\section*{Margin comments on an offset titanium source under a rotating wafer}

\paragraph{Problem.}
A small Ti source faces vertically upwards. A horizontal wafer of diameter 200 mm turns about its own vertical axis at a height $h=700$ mm above the source plane. The source emits $j_0\cos^n\theta$ atoms per second and per unit solid angle, where $\theta$ is measured from the vertical and the exponent is assumed to be $n=4$. The horizontal distance between source and rotation axis is $s$. The film is 200 nm thick at the wafer centre.

Emission and rotation rate are constant, and the deposition lasts a whole number of turns. Atoms fly in straight lines, every arriving atom sticks, and the film has the same atomic density everywhere. The source is treated as a point.

\begin{enumerate}
\item[(a)] Find the offset $s$ that removes the $r^2$ term from the thickness profile $T(r)$.
\item[(b)] Find the thickness difference between edge and centre at that offset.
\item[(c)] Find the edge-to-centre difference if the source stands 10 mm too far out or too far in.
\end{enumerate}

\section*{Solution}

\paragraph{Comment 1: where the power $n+3$ comes from.}
Let $\rho$ be the horizontal distance from the source to a point of the wafer, and $R=\sqrt{h^2+\rho^2}$ the length of the flight path. The emission supplies $\cos^n\theta$. The wafer is parallel to the source plane, so the angle of incidence is also $\theta$ and the tilted arrival supplies one more cosine. The spreading of the beam supplies $1/R^2$. With $\cos\theta=h/R$, the flux in atoms per area and time is
\begin{equation}
F=\frac{j_0\cos^{n+1}\theta}{R^2}
 =\frac{j_0\,h^{n+1}}{(h^2+\rho^2)^{p}},\qquad p=\frac{n+3}{2}.
\end{equation}
Here $p=3.5$.

\paragraph{Comment 2: why a ring and a rotating wafer share one formula.}
A wafer point at radius $r$ sees the source at an azimuth $\varphi$ that grows uniformly in time, with
\begin{equation}
\rho^2=r^2+s^2-2rs\cos\varphi .
\end{equation}
Over whole turns, the time average of $F$ is its average over $\varphi$. For a ring of radius $s$ at rest, with equal emission from equal arcs and all normals vertical, the sum over the arcs is the same average. The results below therefore hold for both arrangements.

Introduce the pure numbers $u=r/h$ and $\sigma=s/h$. Division by the value at the centre cancels $j_0$, the deposition time and the atomic density:
\begin{equation}
\frac{T(r)}{T(0)}=\left\langle(1+w)^{-p}\right\rangle,\qquad
w=\frac{u^2-2\sigma u\cos\varphi}{1+\sigma^2},
\label{eq:avg}
\end{equation}
where the brackets denote the average over $\varphi$ from $0$ to $2\pi$.

\paragraph{Comment 3: why the cosine may not be averaged away first.}
The term in $\cos\varphi$ has zero mean, but its square has not, and that square is of order $u^2$. With $\langle\cos^2\varphi\rangle=1/2$ and $\langle\cos^4\varphi\rangle=3/8$, the averages up to order $u^4$ are
\begin{align}
\langle w\rangle&=\frac{u^2}{1+\sigma^2}, &
\langle w^2\rangle&=\frac{2\sigma^2u^2+u^4}{(1+\sigma^2)^2},\\
\langle w^3\rangle&=\frac{6\sigma^2u^4}{(1+\sigma^2)^3}, &
\langle w^4\rangle&=\frac{6\sigma^4u^4}{(1+\sigma^2)^4}.
\end{align}
They enter the binomial series
\begin{equation}
(1+w)^{-p}=1-pw+\frac{p(p+1)}{2}w^2-\frac{p(p+1)(p+2)}{6}w^3
+\frac{p(p+1)(p+2)(p+3)}{24}w^4-\dots
\end{equation}
and give $T(r)/T(0)=1+K_2u^2+K_4u^4+O(u^6)$. The quadratic coefficient is
\begin{equation}
K_2=-\frac{p}{1+\sigma^2}+\frac{p(p+1)\sigma^2}{(1+\sigma^2)^2}
=\frac{p\,(p\sigma^2-1)}{(1+\sigma^2)^2}.
\label{eq:k2}
\end{equation}
It vanishes at $\sigma^2=1/p$, that is, at
\begin{equation}
\frac{s}{h}=\sqrt{\frac{2}{n+3}} .
\label{eq:s}
\end{equation}

\paragraph{Comment 4: the same condition from curvature.}
The average of a smooth function $G$ over a small circle of radius $u$ exceeds its value at the centre of the circle by $\tfrac14u^2\nabla^2G$ to second order. In units of $h$, the flux profile is $G=(1+\rho^2)^{-p}$, with
\begin{equation}
\nabla^2G=\frac{4p\,(p\rho^2-1)}{(1+\rho^2)^{p+2}} .
\end{equation}
Division of $\tfrac14\nabla^2G$ by $G$ at $\rho=\sigma$ returns $K_2$. The sought offset is the distance at which the radial and tangential curvatures of the flux profile cancel.

\paragraph{Answer (a).}
\begin{equation}
s=700\ \mathrm{mm}\times\sqrt{\frac{2}{4+3}}=374\ \mathrm{mm}.
\end{equation}
The wafer radius does not enter. The source stands outside the wafer's outline, whose radius is 100 mm.

\paragraph{Comment 5: the quartic remainder takes three terms.}
The second, third and fourth powers of $w$ all contribute at order $u^4$:
\begin{equation}
K_4=\frac{p(p+1)}{2(1+\sigma^2)^2}
-\frac{p(p+1)(p+2)\sigma^2}{(1+\sigma^2)^3}
+\frac{p(p+1)(p+2)(p+3)\sigma^4}{4(1+\sigma^2)^4}.
\end{equation}
Insert $\sigma^2=1/p$ and $1+\sigma^2=(p+1)/p$, and take out the common factor:
\begin{align}
K_4&=\frac{p^3}{4(p+1)^3}\left[2(p+1)^2-4(p+1)(p+2)+(p+2)(p+3)\right]\nonumber\\
&=-\frac{p^4(p+3)}{4(p+1)^3}.
\label{eq:k4}
\end{align}
The bracket equals $-p(p+3)$. Since $p>0$, the coefficient is negative, and the thickness has a local maximum at the wafer centre.

\paragraph{Comment 6: the series may be used at the wafer edge.}
The expansion in powers of $u$ converges if $(u^2+2\sigma u)/(1+\sigma^2)<1$. At the edge, $u=100\ \mathrm{mm}/700\ \mathrm{mm}=0.143$, and the left side is 0.135.

\paragraph{Answer (b).}
Equation~(\ref{eq:k4}) gives $K_4=-2.68$, so the edge is thinner than the centre by
\begin{equation}
|K_4|\,u^4=0.111\ \text{percent}.
\end{equation}
Numerical integration of the full average~(\ref{eq:avg}) gives 0.109 percent. For a centre thickness of 200 nm, the full average puts the edge 0.217 nm lower. A source on the rotation axis has $\sigma=0$ and $T(r)/T(0)=(1+u^2)^{-p}$, which makes the edge thinner by 6.83 percent.

\paragraph{Comment 7: a misplaced source brings the quadratic term back.}
Differentiate equation~(\ref{eq:k2}) at $\sigma=1/\sqrt p$. The factor $p\sigma^2-1$ is zero there, so its derivative alone contributes:
\begin{equation}
\frac{dK_2}{d\sigma}=\frac{2p^2\sigma}{(1+\sigma^2)^2}
=\frac{2p^{7/2}}{(p+1)^2}.
\end{equation}
To first order in a displacement $\delta$, counted positive outwards, and with $K_4$ kept at its value for $\delta=0$, the edge obeys
\begin{equation}
\frac{T_{\mathrm{edge}}}{T(0)}-1\approx
\frac{2p^{7/2}}{(p+1)^2}\,\frac{\delta}{h}\,u^2
-\frac{p^4(p+3)}{4(p+1)^3}\,u^4 .
\label{eq:shift}
\end{equation}

\paragraph{Answer (c).}
For $|\delta|=10$ mm, the first term of equation~(\ref{eq:shift}) has the magnitude 0.231 percent, which exceeds the quartic term. The two signs of $\delta$ therefore give opposite profiles:

\begin{center}
\begin{tabular}{lccc}
Source position & Edge relative to centre & Eq.~(\ref{eq:shift}), percent & Full average, percent\\
\hline
10 mm too far out & thicker & 0.120 & 0.117\\
10 mm too far in & thinner & 0.342 & 0.338
\end{tabular}
\end{center}

The outward error lifts the edge against the quartic loss, and the inward error adds to that loss. For equal displacements, the inward one leaves the larger edge-to-centre difference. These figures belong to the model with the assumed exponent $n=4$.

At the offset of answer (a) the film stays almost level over the inner half of the wafer and thins mainly towards the edge, whereas a source too far out bends the profile upwards and one too far in bends it downwards from the centre. The curves give the relative deviation from the centre thickness by the full average~(\ref{eq:avg}), for $h=700$ mm and $n=4$, with the source at $s=374$ mm and displaced from there by 10 mm either way.

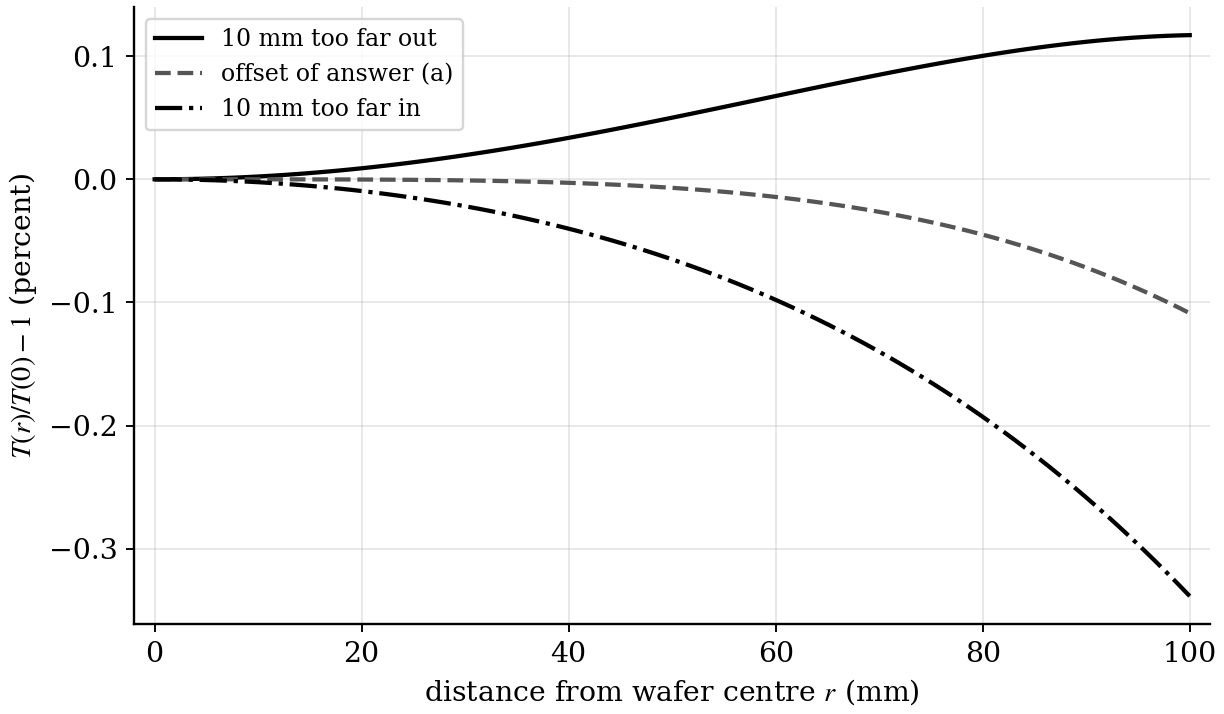

